# Response of the sign problem in a model Ising glass

## Model and question

Take $N$ spins on a simple cubic lattice, with each nearest-neighbour pair counted once:

$$H=-\sum_{\langle ij\rangle}J_{ij}\,\sigma^x_i\sigma^x_j,\qquad J_{ij}\in\{0,+J,-J\},\quad J>0 .$$

Let $B$ count the nonzero bonds and $\beta=1/k_BT$. In the $x$ basis $H$ is diagonal, with spin values $x_i=\pm1$. A bond is *unsatisfied* if $J_{ij}x_ix_j<0$, and a state with $u$ unsatisfied bonds has energy

$$E_u=-BJ+2Ju. \tag{1}$$

The reference system is one cube ($N=8$, $B=12$) with eleven bonds $+J$ and one bond $-J$, sampled in the $z$ basis. We assume $J/k_B$ = 10 K as a model parameter and set $T$ = 5 K, so $\beta J$ = 2.0. All numbers below belong to this model.

**Question.** How do the mean sign and the sampling cost respond to each of these changes?

1. Halve the temperature.
2. Double the size by adding an uncoupled copy.
3. Reverse the three bonds at a corner that does not touch the negative bond.
4. Reverse two more bonds, so that no two of the three negative bonds share a face.
5. Sample in the $x$ basis.

What does doubling the size do when the temperature is tied to $N$ so as to reveal the ground-state energy?

## The mean sign

Expand $Z=\mathrm{Tr}\,e^{-\beta H}$ in powers of $\beta$. In the $z$ basis each bond operator flips two spins. A configuration is a starting state and a sequence of bonds $b_1,\dots,b_n$. It contributes if it flips every spin an even number of times, and its weight is then

$$w=\frac{\beta^n}{n!}\prod_{k=1}^{n}J_{b_k}.$$

Replacing $w$ by $|w|$ replaces $J_{ij}$ by $|J_{ij}|$. The absolute-value model is therefore a ferromagnet, with partition function $Z_F$. Sampling $|w|$ gives the mean sign and the thermal energy as

$$s=\langle\mathrm{sgn}\,w\rangle_F=\frac{Z}{Z_F},\qquad E=-\partial_\beta\ln Z=-\frac{\langle n\,\mathrm{sgn}\,w\rangle_F}{\beta s}.$$

One sample of the sign has variance $1-s^2$. We define the cost as the number of independent samples that fixes the denominator $s$ to a relative standard error $\delta$:

$$M=\frac{s^{-2}-1}{\delta^2}. \tag{2}$$

Let the glass have $g$ ground states with $u_0$ unsatisfied bonds, and let the ferromagnet have $g_F$ ground states, for which $u=0$. By (1), as $\beta J\to\infty$ at fixed couplings,

$$s\simeq\frac{g}{g_F}\,e^{-2\beta Ju_0}. \tag{3}$$

## The Troyer–Wiese result

A *generic solution* of the sign problem is an algorithm that works for every model whose absolute-value model can be simulated in polynomial time. It returns $E$ within $\epsilon$, with probability at least 2/3, in time polynomial in $N$, $\beta J$ and $J/\epsilon$. Our ferromagnet meets the premise by the Jerrum–Sinclair theorem for Ising models with non-negative couplings.

Let $E_0$ be the ground-state energy. Since $Z\ge e^{-\beta E_0}$, the free energy obeys $F\le E_0$. The entropy obeys $S\le Nk_B\ln2$. Then $E=F+TS$ gives

$$0\le E-E_0\le\frac{N\ln2}{\beta}. \tag{4}$$

An estimate of $E$ within $\epsilon$ thus confines $E_0$ to an interval of length $2\epsilon+N\ln2/\beta$. The values (1) are $2J$ apart, so the interval identifies $E_0$ when

$$\epsilon<J,\qquad \beta J>\frac{N\ln2}{2(1-\epsilon/J)}. \tag{5}$$

The choice $\epsilon=J/2$, $\beta J=N$ satisfies (5), and a generic solution then runs in time polynomial in $N$. By Barahona's theorem, deciding whether $E_0$ lies at or below a given threshold is NP-complete for these couplings in three dimensions. **Providing a generic solution is therefore NP-hard:** it would solve every problem in NP in polynomial time with bounded error probability.

## Predictions by reasoning

Call a face *frustrated* if the product of its couplings is negative. A frustrated face has an odd number of unsatisfied bonds, and a face with a positive product has an even number. The reference cube has two frustrated faces, which share the negative bond. Hence $u_0=1$ and $g=g_F=2$, and (3) predicts a reference sign $s_0\simeq y$, where $y=e^{-2\beta J}$.

1. **Cooling.** Doubling $\beta$ doubles the exponent in (3). The sign falls by the factor $y$, and the cost rises by about $y^{-2}$.
2. **Size.** Both partition functions are squared, so $s=s_0^2$. The predicted factor is again $y$.
3. **Corner reversal.** Every contributing sequence uses the bonds at that corner an even number of times in total. No weight changes, although four bonds are now negative.
4. **Frustration.** All six faces are now frustrated. Each bond borders two faces, so $u_0=3$. The ground states correspond to the 8 ways of grouping the faces into adjacent pairs, each with two spin orientations, so $g=16$. Then $s\simeq8y^3$, and the sign falls by the factor $8y^2$.
5. **Basis.** The weights become the positive numbers $e^{-\beta E_u}$. The sign rises to 1, by a factor of about $1/y$.

## Calculation

Put $t=\tanh\beta J$ and write each bond factor as $\cosh(\beta J)\,[1+t\,x_ix_jJ_{ij}/J]$. The spin sum keeps the bond sets that meet every corner an even number of times:

$$Z=2^8\cosh^{12}(\beta J)\,P(t).$$

A set of $L$ bonds adds $\pm t^L$ to $P$, with the sign of its product of couplings. On the cube these sets are the boundaries of groups of faces, and a group and its complement have the same boundary.

| Group of faces | Distinct boundaries | $L$ |
|---|---|---|
| none | 1 | 0 |
| one | 6 | 4 |
| two adjacent | 12 | 6 |
| three round a corner | 4 | 6 |
| two opposite | 3 | 8 |
| three in a strip | 6 | 8 |

For the ferromagnet all terms are positive. By symmetry a given bond lies in the fraction $L/12$ of the boundaries of length $L$, and making it negative reverses those terms. With all six faces frustrated, each face in the group supplies a factor $-1$. The three polynomials are

$$P_F=1+6t^4+16t^6+9t^8,$$

$$P_{\rm ref}=1+2t^4-3t^8=(1-t^4)(1+3t^4),$$

$$P_{\rm all}=1-6t^4+8t^6-3t^8=(1-t^2)^3(1+3t^2).$$

The mean sign is $s=P/P_F$. For the reference cube $s_0$ = 0.0190, against the prediction $y$ = 0.0183. With $\delta$ = 0.1, equation (2) gives $M$ = 2.76 × 10⁵.

| Change | Predicted $s/s_0$ | Calculated $s/s_0$ | Cost $M$ |
|---|---|---|---|
| 1. Half the temperature | 0.0183 | 0.0177 | 8.87 × 10⁸ |
| 2. Two cubes | 0.0183 | 0.0190 | 7.64 × 10⁸ |
| 3. Corner reversed | 1 | 1 | 2.76 × 10⁵ |
| 4. Six frustrated faces | 0.00268 | 0.00273 | 3.71 × 10¹⁰ |
| 5. $x$ basis | 54.6 | 52.6 | 0 |

Each predicted sign ratio agrees with the calculation within 5 percent. Substituting $t=(1-y)/(1+y)$ gives $s_0=y\,[1+2y+O(y^2)]$. Doubling the size squares the bracket, whereas cooling replaces $y$ by $y^2$ inside it. Cooling therefore lowers the sign more than doubling the size does.

The mean sign $s$ is plotted on a logarithmic scale against $\beta J$ for the reference cube, two uncoupled copies and the cube with six frustrated faces, together with the predictions $y$, $y^2$ and $8y^3$ from (3). All three signs start at 1 at high temperature and, on cooling, approach straight lines on which $\ln s$ has slope $-2u_0$, with $u_0=1$, 2 and 3. At the marked reference value $\beta J$ = 2.0 they already lie close to these lines.

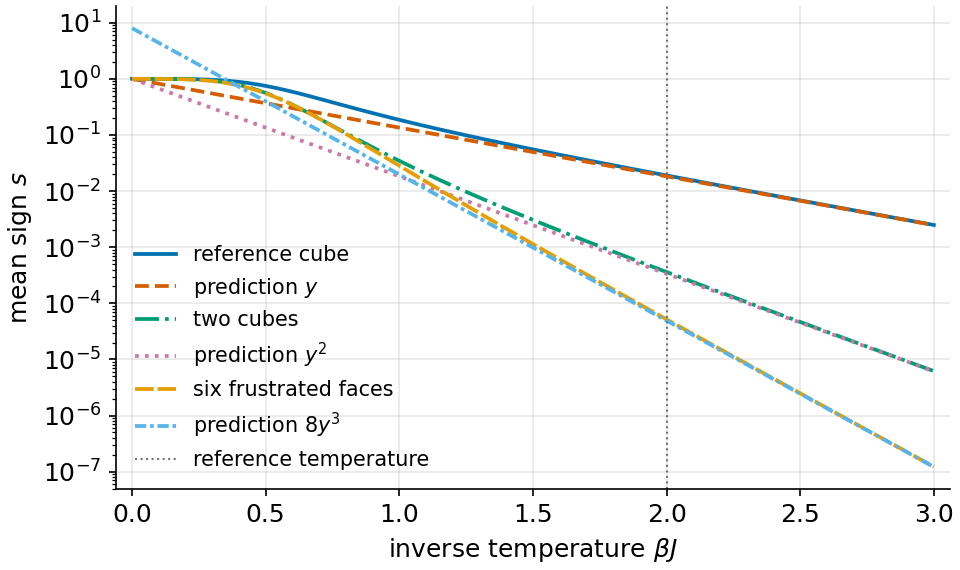

In change 5 the denominator is known without sampling, but $E(\beta)$ is the same function as before. The argument from (4) and (5) makes no reference to a basis, so computing $E$ for arbitrary couplings remains NP-hard with positive weights.

## Doubling the size at $\beta J=N$

For $m$ uncoupled reference cubes, $N=8m$, $u_0=m$ and $g=g_F$. At $\beta J=N$, equation (3) predicts

$$s\simeq e^{-N^2/4}.$$

Doubling $N$ should multiply $-\ln s$ by 4, because it doubles both $u_0$ and $\beta$. The calculation uses $s=(P_{\rm ref}/P_F)^m$.

| $N$ | $T$ (K) | Predicted $s$ | Calculated $s$ | Cost $M$ |
|---|---|---|---|---|
| 8 | 1.25 | 1.13 × 10⁻⁷ | 1.13 × 10⁻⁷ | 7.90 × 10¹⁵ |
| 16 | 0.625 | 1.60 × 10⁻²⁸ | 1.60 × 10⁻²⁸ | 3.89 × 10⁵⁷ |

The calculated ratio of the logarithms is 4.00.

Differentiating $\ln Z$ gives the energy of these cubes:

$$\frac{E}{mJ}=-12t-\frac{8t^3(1-3t^4)}{(1+t^2)(1+3t^4)}. \tag{6}$$

For one cube at $\beta J=8$, the energy lies 4.50 × 10⁻⁷ $J$ above $E_0=-10J$, inside the bound of 0.693 $J$ from (4). An estimate within $J/2$ therefore identifies $E_0$.

Equation (6) gives the energy of any number of uncoupled cubes in polynomial time, while their cost (2) grows as $e^{N^2/2}$. A small mean sign thus does not make a particular family of couplings hard. The NP-hardness applies to an algorithm that covers all choices of $J_{ij}$.